## Appendix: Sneak-path resistance of a selectorless junction cross-point

### Model and conventions

A cross-point array has $n$ word lines and $n$ bit lines, with $n\ge 2$. One magnetic tunnel junction, without a selector, joins the two lines at each of the $n^2$ crossings. The premises are:

1. The wires are ideal, so each line has a single potential.
2. Each junction is a linear resistor, with resistance $R_\mathrm{P}$ in the parallel state and $R_\mathrm{AP}$ in the antiparallel state. Reading leaves its state unchanged.
3. Word line 1 is held at the read voltage $V>0$ and bit line 1 at zero, which selects cell $(1,1)$. All other lines float, and in the steady state no net current enters any of them.
4. All unselected junctions have the same resistance $R$.

The tunnel magnetoresistance (TMR) ratio is $\tau=(R_\mathrm{AP}-R_\mathrm{P})/R_\mathrm{P}$, taken to be positive. The read current is the total current delivered by word line 1.

The selected junction, of resistance $R_\mathrm{sel}$, joins two lines whose potentials are fixed. It therefore does not enter the current balance of any floating line. The rest of the array acts as a resistance $R_\mathrm{s}$ in parallel with it, the sneak-path resistance, and the read current is

$$
I=\frac{V}{R_\mathrm{sel}}+\frac{V}{R_\mathrm{s}}. \tag{1}
$$

Let $I_\mathrm{P}$ and $I_\mathrm{AP}$ be the read currents for the two states of the selected cell, with the unselected cells unchanged. The sneak current cancels in their difference, $\Delta I=I_\mathrm{P}-I_\mathrm{AP}=\tau V/R_\mathrm{AP}$. The relative contrast is defined with $I_\mathrm{AP}$ as the reference:

$$
C=\frac{\Delta I}{I_\mathrm{AP}}=\frac{\tau}{1+R_\mathrm{AP}/R_\mathrm{s}}. \tag{2}
$$

An isolated junction has $C=\tau$.

### The smallest arrays

The $2\times2$ array has one sneak path. It runs from word line 1 through cell $(1,2)$ to bit line 2, through cell $(2,2)$ to word line 2, and through cell $(2,1)$ to bit line 1. The three junctions are in series, so $R_\mathrm{s}=3R$. For antiparallel unselected cells, $R=R_\mathrm{AP}$, Eq. (2) gives $C=3\tau/4$.

The $3\times3$ array is the smallest in which sneak paths branch and share junctions. Write the potentials of its floating word lines as $w_2V$ and $w_3V$, and those of its floating bit lines as $b_2V$ and $b_3V$. Each floating word line is joined to the grounded bit line and to both floating bit lines. Each floating bit line is joined to the driven word line and to both floating word lines. Kirchhoff's current law on the four floating lines, in units of $V/R$, reads

$$
\begin{pmatrix}
3&0&-1&-1\\
0&3&-1&-1\\
-1&-1&3&0\\
-1&-1&0&3
\end{pmatrix}
\begin{pmatrix}w_2\\w_3\\b_2\\b_3\end{pmatrix}
=
\begin{pmatrix}0\\0\\1\\1\end{pmatrix}. \tag{3}
$$

Subtracting the second row from the first gives $w_2=w_3\equiv w$, and subtracting the fourth from the third gives $b_2=b_3\equiv b$. The remaining equations, $3w=2b$ and $3b-2w=1$, have the solution

$$
w=\frac25,\qquad b=\frac35 .
$$

The sneak current leaves word line 1 through two junctions, each with a fraction $1-b=2/5$ of the read voltage across it. It amounts to $2(1-b)V/R$, so that

$$
R_\mathrm{s}=\frac54R,\qquad C=\frac59\,\tau\quad\text{for }R=R_\mathrm{AP}. \tag{4}
$$

This array contains four sneak paths of three junctions each. Four independent paths would give $3R/4$. The resistance in Eq. (4) is larger because each unselected junction on a selected line carries the current of two paths.

### Comparison with the general array

For arbitrary $n$, each floating line meets $n$ junctions, and the current balances are

$$
n\,w_i=\sum_{j=2}^{n}b_j,\qquad n\,b_j=1+\sum_{i=2}^{n}w_i,\qquad i,j=2,\dots,n .
$$

The right-hand side of the first equation does not depend on $i$, and that of the second does not depend on $j$. All floating word lines therefore share one potential $wV$, and all floating bit lines share one potential $bV$. The $2(n-1)$ equations reduce to two, $nw=(n-1)b$ and $nb=1+(n-1)w$, with the solution

$$
w=\frac{n-1}{2n-1},\qquad b=\frac{n}{2n-1}. \tag{5}
$$

Lines at equal potential can be joined without changing any current. An array of any size is thus equivalent to a model with two internal nodes and three resistors in series:

- the $n-1$ unselected junctions on word line 1, in parallel;
- the $(n-1)^2$ junctions between floating lines, in parallel;
- the $n-1$ unselected junctions on bit line 1, in parallel.

Their sum is the sneak-path resistance,

$$
R_\mathrm{s}=\frac{R}{n-1}+\frac{R}{(n-1)^2}+\frac{R}{n-1}
=R\,\frac{2n-1}{(n-1)^2}. \tag{6}
$$

For $n=2$ this is $3R$. For $n=3$ it is $R/2+R/4+R/2=5R/4$, and Eq. (5) returns the potentials found from Eq. (3).

The middle group takes a fraction $b-w=1/(2n-1)$ of the read voltage. As $n$ grows, the voltage concentrates on the two outer groups and $R_\mathrm{s}$ approaches $2R/n$. The sneak conductance therefore grows in proportion to $n$, although the number of three-junction paths grows as $n^2$.

With the abbreviation $g=R/R_\mathrm{s}=(n-1)^2/(2n-1)$, Eq. (2) becomes

$$
C=\frac{\tau}{1+g\,R_\mathrm{AP}/R},\qquad
\lim_{n\to\infty}nC=2\tau\,\frac{R}{R_\mathrm{AP}}. \tag{7}
$$

The relative contrast falls as $1/n$ for large $n$: the difference $\Delta I$ stays fixed while the current on which it is superposed increases. For antiparallel unselected cells, the identity $1+g=n^2/(2n-1)$ gives

$$
C=\tau\,\frac{2n-1}{n^2}=\frac{2\tau}{n}\left(1-\frac{1}{2n}\right). \tag{8}
$$

This reproduces $3\tau/4$ and $5\tau/9$ for the two small arrays. The contrast lies below its asymptote $2\tau/n$ by the fraction $1/(2n)$ of that asymptote.

The contrast straightens into a line of slope $-1$ when plotted against $n$ on logarithmic axes, here for $\tau$ = 1.5, and Eq. (8) departs visibly from $2\tau/n$ only in the smallest arrays. With parallel unselected cells, $R=R_\mathrm{P}$, Eq. (7) reaches the same slope but lies lower, by a factor that approaches $1+\tau$ = 2.5. Both cases are already below the contrast of the isolated junction at $n=2$.

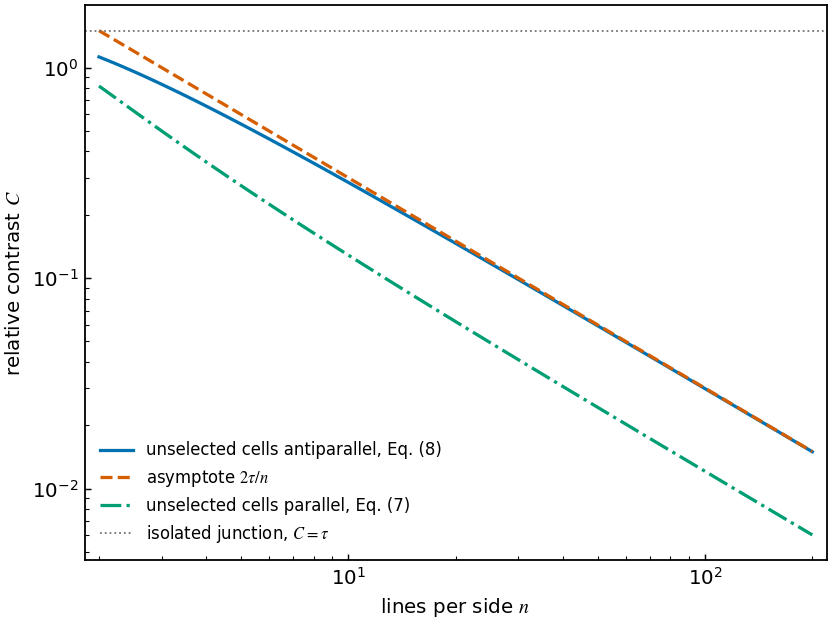

### Numerical values

Take a 64 × 64 array with a TMR ratio of 1.5 and every unselected cell antiparallel. For the model junction, assume a parallel resistance of 10 kΩ and a read voltage of 0.1 V, so that $R=R_\mathrm{AP}$ is 25 kΩ. These two assumed parameters set the model's resistances and currents, and they cancel from $R_\mathrm{s}/R$ and $C$. The table follows from Eqs. (1), (6) and (8).

| $n$ | $R_\mathrm{s}/R$ | $R_\mathrm{s}$ (kΩ) | $I_\mathrm{AP}$ (µA) | $I_\mathrm{P}$ (µA) | $C$ | $2\tau/n$ |
|---|---|---|---|---|---|---|
| 2 | 3 | 75.00 | 5.33 | 11.33 | 1.125 | 1.500 |
| 3 | 1.25 | 31.25 | 7.20 | 13.20 | 0.8333 | 1.000 |
| 8 | 0.306 | 7.653 | 17.07 | 23.07 | 0.3516 | 0.3750 |
| 64 | 0.0320 | 0.7999 | 129.01 | 135.01 | 0.04651 | 0.04688 |

In every row $\Delta I$ is 6 µA. In the largest array, each outer group of junctions drops 49.6 mV and the middle group drops 0.787 mV. The sneak network carries a fraction $(n-1)^2/n^2$ of $I_\mathrm{AP}$, here 96.9 %. The contrast is 4.65 %, against 150 % for the isolated junction.

Equation (8) decreases monotonically for $n>1$. A required contrast $C_0$, with $0<C_0\le 3\tau/4$, is therefore met up to the larger root of $C_0n^2-2\tau n+\tau=0$:

$$
n\le\frac{\tau}{C_0}\left(1+\sqrt{1-\frac{C_0}{\tau}}\right). \tag{9}
$$

For $C_0$ equal to 0.1 and the TMR ratio above, the largest admissible $n$ is 29.

### Dependence on the stored pattern

Now drop premise 4 and let the unselected cells hold arbitrary data. By Rayleigh's monotonicity law, the conductance of a network of positive linear resistors cannot decrease when one of its conductances increases. The two uniform patterns then bound all others:

$$
\frac{g}{R_\mathrm{AP}}\le\frac{1}{R_\mathrm{s}}\le\frac{g}{R_\mathrm{P}} .
$$

The smallest current for a parallel selected cell occurs with all other cells antiparallel. The largest current for an antiparallel selected cell occurs with all other cells parallel. The gap between them is

$$
I_\mathrm{P}^{\min}-I_\mathrm{AP}^{\max}
=V\left(\frac{1}{R_\mathrm{P}}+\frac{g}{R_\mathrm{AP}}-\frac{1}{R_\mathrm{AP}}-\frac{g}{R_\mathrm{P}}\right)
=(1-g)\,\Delta I. \tag{10}
$$

A fixed current threshold separates the two states for every pattern when this gap is positive. The condition $g<1$ is equivalent to $n^2-4n+2<0$, which for $n\ge2$ means $n<2+\sqrt2$, independently of $\tau$. With the model parameters the gap is 1.20 µA for $n=3$ and −182 µA for the 64 × 64 array. Under premises 1 to 3, the $3\times3$ array is thus the largest square array that one fixed threshold can read for all stored patterns.